\section*{The bipolar conductance floor of a thin oxide channel}

\subsection*{Problem}

A gate turns an n-channel transistor off by moving the Fermi level away from the conduction band edge. The same shift brings the Fermi level closer to the valence band edge, so holes are added while electrons are removed. The sum of the electron and hole conductances therefore passes through a minimum, the bipolar conductance floor.

A thin-film transistor stacked above logic has a channel of thickness $t = 5$~nm, width $W = 1000$~nm and length $L = 100$~nm. The temperature is $T = 300$~K and the drain bias is $V_D = 1$~mV. The channel is a model film standing for InGaZnO, with the assumed parameters below, where $m_0$ is the free-electron mass. All numerical results belong to this model.

\begin{center}
\begin{tabular}{lll}
\hline
Assumed parameter & Symbol & Value \\
\hline
Band gap & $E_g = E_c - E_v$ & $3.1$ eV \\
Electron effective mass & $m_n$ & $0.3\,m_0$ \\
Hole effective mass & $m_p$ & $2\,m_0$ \\
Electron mobility & $\mu_n$ & $10$ cm$^2$/(V\,s) \\
Hole mobility & $\mu_p$ & $0.01$ cm$^2$/(V\,s) \\
\hline
\end{tabular}
\end{center}

The following premises define the model and the range of validity of the results.

\begin{enumerate}
\item The current is carried by one conduction band and one valence band, with edges $E_c$ and $E_v$. Both are parabolic, isotropic and spin degenerate. Parts (a) to (e) use their three-dimensional densities of states.
\item The film is nondegenerate, so electrons and holes obey Boltzmann statistics.
\item At zero drain bias the film is in equilibrium and the band edges are flat, both along the channel and across its thickness. The gate draws no current and can place the Fermi level $E_F$ anywhere in the gap.
\item Transport is by drift and diffusion, taken to first order in $V_D$. The contacts are ideal for both carriers: at each contact, the electron and hole quasi-Fermi levels equal the Fermi level of that contact.
\item The gap, the masses and the mobilities do not depend on gate bias or temperature.
\end{enumerate}

\begin{description}
\item[(a)] Find the intrinsic carrier density $n_i$.
\item[(b)] Derive the lowest sheet conductance that the gate can set. Evaluate it, together with the carrier densities and the drain current at that point.
\item[(c)] Locate the Fermi level at the minimum and find how the conductance varies around it.
\item[(d)] Find the floor when the logic underneath heats the film to $T_2 = 360$~K.
\item[(e)] A design calls for an off-state sheet conductance of at most $G_{\mathrm{spec}} = 1.0 \times 10^{-18}$~S at $T_2$. Find the smallest gap that permits this, and the Fermi level that the given film needs.
\item[(f)] Recalculate the floor at $300$~K with the carriers confined between hard walls a distance $t$ apart.
\end{description}

\subsection*{Solution}

Throughout, $q$ is the positive elementary charge, $k$ is Boltzmann's constant, and all band and Fermi energies are electron energies. The symbols $n$ and $p$ denote densities per unit volume. The sheet conductance $G$ is the conductance of one square of film and is measured in siemens.

\subsubsection*{(a) Intrinsic density}

The density of conduction band states per unit volume and energy is $(2m_n/\hbar^2)^{3/2}\sqrt{E-E_c}/(2\pi^2)$. Weighting it with the Boltzmann factor gives
\begin{equation}
n = \frac{1}{2\pi^2}\left(\frac{2m_n}{\hbar^2}\right)^{3/2}
\int_{E_c}^{\infty}\sqrt{E-E_c}\;e^{-(E-E_F)/kT}\,dE .
\end{equation}
The substitution $u = (E-E_c)/kT$ leaves the integral $\int_0^\infty \sqrt{u}\,e^{-u}\,du = \sqrt{\pi}/2$. The same steps apply to holes, with the energy counted downward from $E_v$, so that
\begin{equation}\label{eq:np}
n = N_c\,e^{-(E_c-E_F)/kT}, \qquad p = N_v\,e^{-(E_F-E_v)/kT},
\end{equation}
where the effective densities of states are
\begin{equation}\label{eq:Nc}
N_c = 2\left(\frac{m_n kT}{2\pi\hbar^2}\right)^{3/2}, \qquad
N_v = 2\left(\frac{m_p kT}{2\pi\hbar^2}\right)^{3/2}.
\end{equation}
The Fermi level cancels in the product of the two densities, which gives the law of mass action:
\begin{equation}\label{eq:mass}
np = n_i^2, \qquad n_i = \sqrt{N_cN_v}\;e^{-E_g/2kT}.
\end{equation}
The gate thus controls the ratio $n/p$ but leaves the product $np$ unchanged.

At $300$~K the thermal energy is $kT = 25.85$~meV, and $E_g/2kT = 59.96$. Equation~\eqref{eq:Nc} gives $N_c = 4.12 \times 10^{18}\ \mathrm{cm^{-3}}$ and $N_v = 7.10 \times 10^{19}\ \mathrm{cm^{-3}}$. Hence
\begin{equation}
n_i = \left(1.71 \times 10^{19}\ \mathrm{cm^{-3}}\right)\left(9.14 \times 10^{-27}\right)
= 1.56 \times 10^{-7}\ \mathrm{cm^{-3}} .
\end{equation}

\subsubsection*{(b) The floor}

Let $x$ run from the source at $x=0$ to the drain at $x=L$. Written with the quasi-Fermi levels $E_{Fn}$ and $E_{Fp}$, the drift and diffusion currents add up to the current density
\begin{equation}\label{eq:J}
J = \mu_n n\,\frac{dE_{Fn}}{dx} + \mu_p p\,\frac{dE_{Fp}}{dx}.
\end{equation}
Both gradients vanish in equilibrium. To first order in $V_D$, the densities that multiply them can therefore be replaced by their uniform equilibrium values. In the steady state, charge conservation makes $J$ independent of $x$. By premise 4, each quasi-Fermi level is lower at the drain than at the source by $qV_D$. Integrating Eq.~\eqref{eq:J} over the channel then gives $JL = -q(\mu_n n + \mu_p p)V_D$, where the minus sign means that the current flows from drain to source. The current into the drain is $I_D = -JWt$, or
\begin{equation}\label{eq:G}
I_D = \frac{W}{L}\,G\,V_D, \qquad G = qt\,(\mu_n n + \mu_p p).
\end{equation}

To find the minimum of $G$ at fixed $np$, complete the square and use Eq.~\eqref{eq:mass}:
\begin{equation}
\mu_n n + \mu_p p
= \left(\sqrt{\mu_n n}-\sqrt{\mu_p p}\right)^2 + 2n_i\sqrt{\mu_n\mu_p}.
\end{equation}
The square cannot be negative, and the last term does not depend on the gate bias. The sheet conductance is therefore bounded from below:
\begin{equation}\label{eq:floor}
G \ge G_{\min} = 2qt\,n_i\sqrt{\mu_n\mu_p}.
\end{equation}
The bound is reached when the square vanishes, which is when electrons and holes carry equal currents. With a star marking this point, $\mu_n n^* = \mu_p p^*$ and $n^*p^* = n_i^2$ give
\begin{equation}\label{eq:star}
\frac{n^*}{p^*} = \frac{\mu_p}{\mu_n}, \qquad
n^* = n_i\sqrt{\frac{\mu_p}{\mu_n}}, \qquad
p^* = n_i\sqrt{\frac{\mu_n}{\mu_p}}.
\end{equation}

The geometric mean of the mobilities is $\sqrt{\mu_n\mu_p} = 0.316\ \mathrm{cm^2/(V\,s)}$. With all lengths in centimetres,
\begin{equation}
\begin{aligned}
G_{\min} &= 2\left(1.602 \times 10^{-19}\ \mathrm{C}\right)\left(5.0 \times 10^{-7}\ \mathrm{cm}\right)\\
&\quad\times\left(1.56 \times 10^{-7}\ \mathrm{cm^{-3}}\right)\left(0.316\ \mathrm{cm^2/(V\,s)}\right)\\
&= 7.93 \times 10^{-33}\ \mathrm{S}.
\end{aligned}
\end{equation}
The centimetres cancel and leave $\mathrm{C/(V\,s)} = \mathrm{A/V} = \mathrm{S}$.

Equation~\eqref{eq:star} gives $n^* = 4.95 \times 10^{-9}\ \mathrm{cm^{-3}}$ and $p^* = 4.95 \times 10^{-6}\ \mathrm{cm^{-3}}$. The film is p-type at its minimum, because the slower carrier has to be the more numerous one to carry half of the current. At the intrinsic point $n=p=n_i$ the conductance is higher than the floor by the factor $(\mu_n+\mu_p)/(2\sqrt{\mu_n\mu_p}) = 15.8$.

The drain bias corresponds to $qV_D/kT = 0.039$, and the first-order current at the floor is
\begin{equation}
I_{D,\min} = 10\times\left(7.93 \times 10^{-33}\ \mathrm{S}\right)\left(0.0010\ \mathrm{V}\right)
= 7.93 \times 10^{-35}\ \mathrm{A}.
\end{equation}
These densities and this current are statistical averages. The mean number of carriers in the channel is $(n^*+p^*)WLt = 2.48 \times 10^{-21}$, and the current amounts to a mean net transfer of one elementary charge in $q/I_{D,\min} = 2.0 \times 10^{15}$~s.

\subsubsection*{(c) Position and width of the minimum}

Insert Eq.~\eqref{eq:np} into the condition $\mu_n n^* = \mu_p p^*$ and take the logarithm. The Fermi level at the minimum is
\begin{equation}\label{eq:EF}
E_F^* = \frac{E_c+E_v}{2} + \frac{kT}{2}\ln\frac{\mu_p N_v}{\mu_n N_c}.
\end{equation}
Here $\mu_pN_v/(\mu_nN_c) = 0.0172$, so $E_F^*$ lies $52.5$~meV below midgap. It is $1.60$~eV below the conduction band edge and $1.50$~eV above the valence band edge.

These distances allow a check of premise 2. For a state at a distance $\epsilon$ from the Fermi level, the Boltzmann factor $e^{-\epsilon/kT}$ exceeds the Fermi--Dirac occupation $1/(1+e^{\epsilon/kT})$ by the factor $1+e^{-\epsilon/kT}$. The nearer band edge is $57.9\,kT$ away, so the relative error in either density is at most $7.0 \times 10^{-26}$.

At $E_F^*$ each carrier contributes $G_{\min}/2$. Raising the Fermi level by $\Delta = E_F - E_F^*$ multiplies the electron term by $e^{\Delta/kT}$ and the hole term by $e^{-\Delta/kT}$. Their sum is
\begin{equation}\label{eq:cosh}
G = G_{\min}\cosh\frac{\Delta}{kT},
\end{equation}
and its logarithmic slope is
\begin{equation}
\frac{d\log_{10}G}{dE_F} = \frac{\tanh(\Delta/kT)}{kT\ln 10}.
\end{equation}
For $\Delta \gg kT$ the hyperbolic tangent tends to one, and the conductance falls by a decade for each $kT\ln 10 = 59.5$~meV by which the Fermi level is lowered. The slope vanishes at $\Delta = 0$ and changes sign beyond it, so further gate drive in the off direction raises the conductance again. The conductance stays within a factor of 2 of the floor for $|\Delta| \le kT\,\mathrm{arcosh}\,2 = 34.0$~meV.

\subsubsection*{(d) Temperature dependence}

Combining Eqs.~\eqref{eq:mass} and \eqref{eq:floor} separates the gap from the other parameters:
\begin{equation}\label{eq:G0}
G_{\min} = G_0(T)\,e^{-E_g/2kT}, \qquad
G_0(T) = 2qt\sqrt{\mu_n\mu_p N_cN_v}.
\end{equation}
At $300$~K the prefactor is $G_0 = 8.67 \times 10^{-7}$~S. By Eq.~\eqref{eq:Nc} and premise 5 it is proportional to $T^{3/2}$, so
\begin{equation}
\frac{G_{\min}(T_2)}{G_{\min}(T)}
= \left(\frac{T_2}{T}\right)^{3/2}
\exp\left[\frac{E_g}{2k}\left(\frac{1}{T}-\frac{1}{T_2}\right)\right].
\end{equation}
The power law contributes a factor of $1.31$ and the exponential a factor of $2.19 \times 10^{4}$. Together they raise the floor by a factor of $2.87 \times 10^{4}$, to
\begin{equation}
G_{\min}(T_2) = 2.28 \times 10^{-28}\ \mathrm{S}.
\end{equation}

The slope of an Arrhenius plot of the floor defines an activation energy. From Eq.~\eqref{eq:G0},
\begin{equation}
E_a = -\frac{d\ln G_{\min}}{d(1/kT)} = \frac{E_g}{2} + \frac{3}{2}kT ,
\end{equation}
which is $1.59$~eV at $300$~K. This slope applies when the gate is readjusted to the minimum at each temperature, since $E_F^*$ moves with $T$ according to Eq.~\eqref{eq:EF}.

\subsubsection*{(e) Meeting the off-state limit}

Some gate setting meets the limit if $G_{\min}(T_2) \le G_{\mathrm{spec}}$, and none does otherwise. Solving Eq.~\eqref{eq:G0} for the gap, with the masses and mobilities held fixed, turns this condition into
\begin{equation}
E_g \ge E_{g,\min} = 2kT_2\ln\frac{G_0(T_2)}{G_{\mathrm{spec}}}.
\end{equation}
With $kT_2 = 31.02$~meV and $G_0(T_2) = 1.14 \times 10^{-6}$~S,
\begin{equation}
E_{g,\min} = 2\left(0.03102\ \mathrm{eV}\right)\times 27.76
= 1.72\ \mathrm{eV}.
\end{equation}
For a film with this gap, Eq.~\eqref{eq:EF} puts the Fermi level $25.7\,kT_2$ from the nearer band edge, consistent with premise 2. Each decade by which the limit is tightened requires another $2kT_2\ln 10 = 143$~meV of gap. By Eq.~\eqref{eq:floor}, gaining the same decade through the hole mobility would require lowering it by two decades.

The given film has a larger gap than $E_{g,\min}$, and it meets the limit over a range of Fermi levels. Equation~\eqref{eq:cosh} gives this range as $|\Delta| \le \Delta_s$, with
\begin{equation}
\Delta_s = kT_2\,\mathrm{arcosh}\frac{G_{\mathrm{spec}}}{G_{\min}(T_2)} = 0.710\ \mathrm{eV}.
\end{equation}
At $T_2$, Eq.~\eqref{eq:EF} gives $E_c - E_F^* = 1.613$~eV. Coming from the on state, the gate therefore has to lower the Fermi level to
\begin{equation}
E_c - E_F = (E_c - E_F^*) - \Delta_s = 0.903\ \mathrm{eV}.
\end{equation}
At that point the ratio of hole current to electron current is $e^{-2\Delta_s/kT_2} = 1.3 \times 10^{-20}$. For this model film, meeting the limit is thus a matter of removing enough electrons, and the floor lies $9.64$ decades below the limit.

The sheet conductance $G$ of the given film, from Eq.~\eqref{eq:cosh}, is plotted against $E_c - E_F$ at 300 K and 360 K, with the gap, masses, mobilities and thickness held fixed. Each curve falls as electrons are removed, reaches its floor slightly below midgap, and rises again as holes take over. Heating lifts the floor by a factor of 2.87 × 10⁴, but the curve at $T_2$ still stays below $G_{\mathrm{spec}}$ for $E_c - E_F$ between 0.903 eV and 2.32 eV.

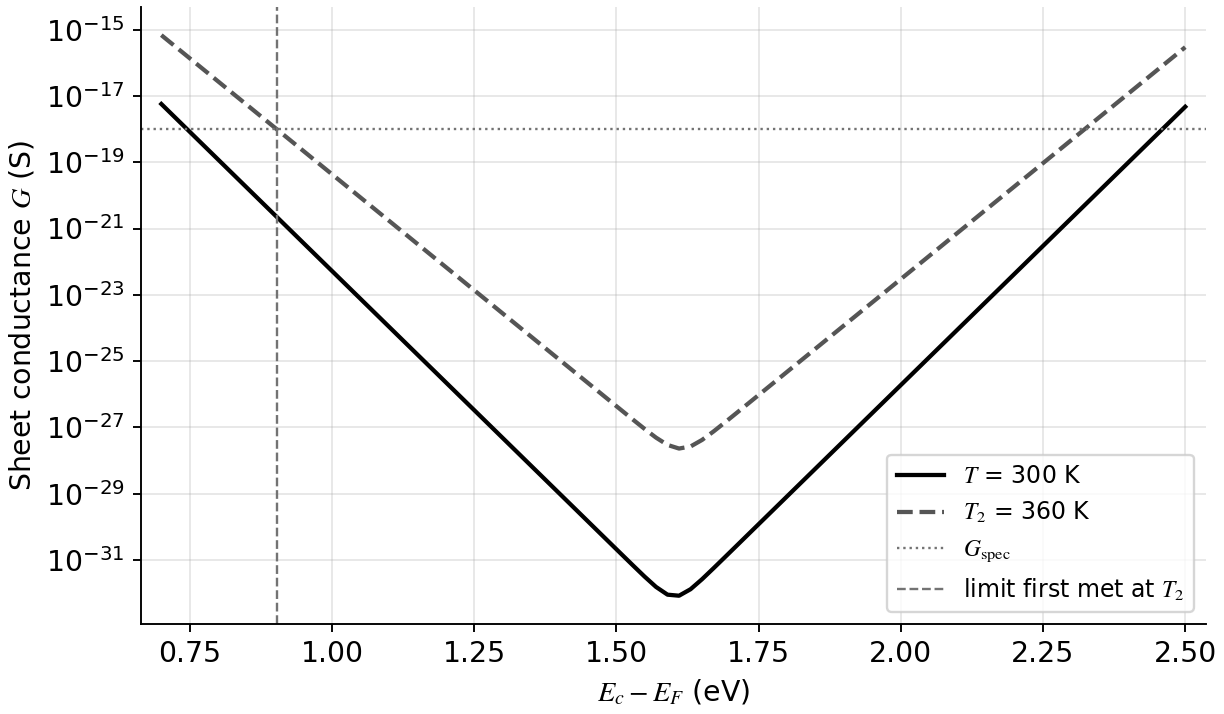

\subsubsection*{(f) Confinement across the thickness}

Keep the masses and mobilities unchanged, and let $E_c$ and $E_v$ denote the band edges of the unconfined material. Hard walls split the conduction band into subbands whose edges lie at $E_c + j^2\varepsilon_n$, with $j = 1, 2, \dots$ and
\begin{equation}
\varepsilon_n = \frac{\pi^2\hbar^2}{2m_nt^2}.
\end{equation}
Each subband has $m_n/(\pi\hbar^2)$ states per unit area and energy, spin included. Boltzmann occupation then gives the sheet density of electrons
\begin{equation}
n_s = \frac{m_nkT}{\pi\hbar^2}\,e^{-(E_c-E_F)/kT}\sum_{j=1}^{\infty}e^{-a_nj^2},
\qquad a_n = \frac{\varepsilon_n}{kT}.
\end{equation}
Dividing by the three-dimensional result $nt$ from Eqs.~\eqref{eq:np} and \eqref{eq:Nc} leaves a factor that is independent of the Fermi level:
\begin{equation}\label{eq:theta}
\theta_n = \frac{n_s}{nt} = 2\sqrt{\frac{a_n}{\pi}}\;\sum_{j=1}^{\infty}e^{-a_nj^2}.
\end{equation}
The summand decreases with $j$, so the sum is smaller than $\int_0^\infty e^{-a_nu^2}du = \tfrac12\sqrt{\pi/a_n}$, and hence $\theta_n < 1$. Replacing $m_n$ by $m_p$ defines $\varepsilon_p$, $a_p$ and $\theta_p$ for the hole sheet density $p_s$.

The sheet conductance is now $G = q(\mu_n n_s + \mu_p p_s)$, and the fixed product is $n_sp_s = \theta_n\theta_p\,n_i^2t^2$. Completing the square as in part (b) gives the confined floor
\begin{equation}\label{eq:conf}
G_{\min}^{\mathrm{conf}} = 2qt\,n_i\sqrt{\mu_n\mu_p}\,\sqrt{\theta_n\theta_p},
\end{equation}
which is reached at $n_s/p_s = \mu_p/\mu_n$.

For $t = 5$~nm the confinement energies are $\varepsilon_n = 50.1$~meV and $\varepsilon_p = 7.52$~meV. At $300$~K they correspond to $a_n = 1.94$ and $a_p = 0.291$, and Eq.~\eqref{eq:theta} gives $\theta_n = 0.227$ and $\theta_p = 0.696$. The floor becomes
\begin{equation}
G_{\min}^{\mathrm{conf}} = 0.397\times\left(7.93 \times 10^{-33}\ \mathrm{S}\right) = 3.15 \times 10^{-33}\ \mathrm{S}.
\end{equation}
Comparison of Eq.~\eqref{eq:conf} with Eq.~\eqref{eq:G0} shows that, at this temperature, confinement lowers the floor by as much as widening the gap by $-kT\ln(\theta_n\theta_p) = 47.8$~meV would.